# Reading an energy balance: how large is a trapped electron?

An extra electron in a polar crystal pulls the nuclei around it out of place and can become trapped in the distortion it makes. The pair is called a polaron. These curves come from a model with parameters roughly like those of lithium fluoride. The electron's cloud is scaled to different sizes, and the lattice adjusts to each one. Zero energy means an undistorted crystal with the electron spread out at the bottom of the conduction band.

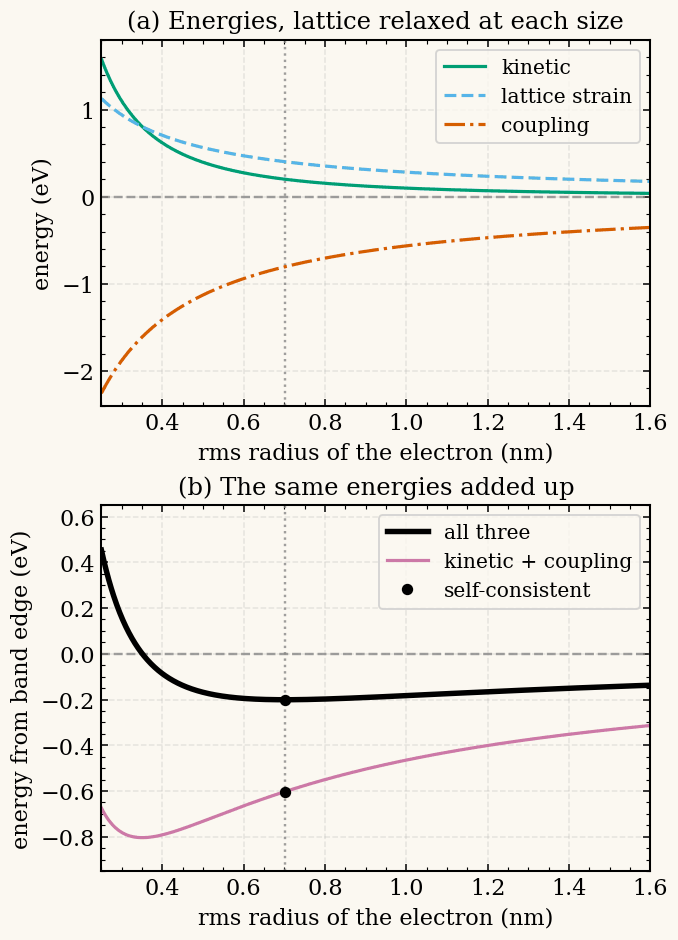

## Panel (a): learn each curve's habit

Start with the teal curve. Going from 0.8 to 0.4 nm, it rises from about 0.15 to 0.6 eV. Half the size costs four times the kinetic energy, so $K\propto 1/R^2$, where $R$ is the radius.

Over the same step, the blue dashed curve only doubles: the strain energy follows $S\propto 1/R$.

The orange curve is the energy gained by the electron's attraction to the distortion. At any radius, it lies twice as far below zero as the blue curve lies above. A spring does the same: a constant force $F$ stretching it by $x$ gives up $Fx$, while the spring stores only $\tfrac12Fx$.

The three energies therefore add up to

$$E=K-2S+S=K-S.$$

This lets you predict part of panel (b). The total must be zero where the teal and blue curves cross. Find that radius, then check the black curve below.

## Panel (b): find the balance, then remove a term

The electron settles where the black curve is lowest. There, $K$ and $S$ have equal slopes, not equal heights. Their slopes are $-2K/R$ and $-S/R$, so balance requires $S=2K$. Test this on the dotted line in panel (a).

The pink curve leaves out the strain. At the dotted line it gives the electron's own energy level, about 0.6 eV below zero. Lifting the electron to the band edge while the nuclei stay still costs that much. The crystal then relaxes and returns the strain energy, which is the vertical distance between the two dots. What remains is the net cost of undoing the polaron, about 0.2 eV: the depth of the dot on the black curve.

Now go to the lowest point of the pink curve and move straight up to the black one. The electron's energy is at its deepest here, yet the polaron as a whole has gained nothing: the lattice has used up the entire profit. A deep electron energy alone does not show that a polaron is stable.

The model treats the nuclei as classical particles. With quantum nuclei, the same model binds the electron more strongly, by at least 0.16 eV, so take the upper dot's depth as a lesson in bookkeeping rather than a prediction for the real crystal.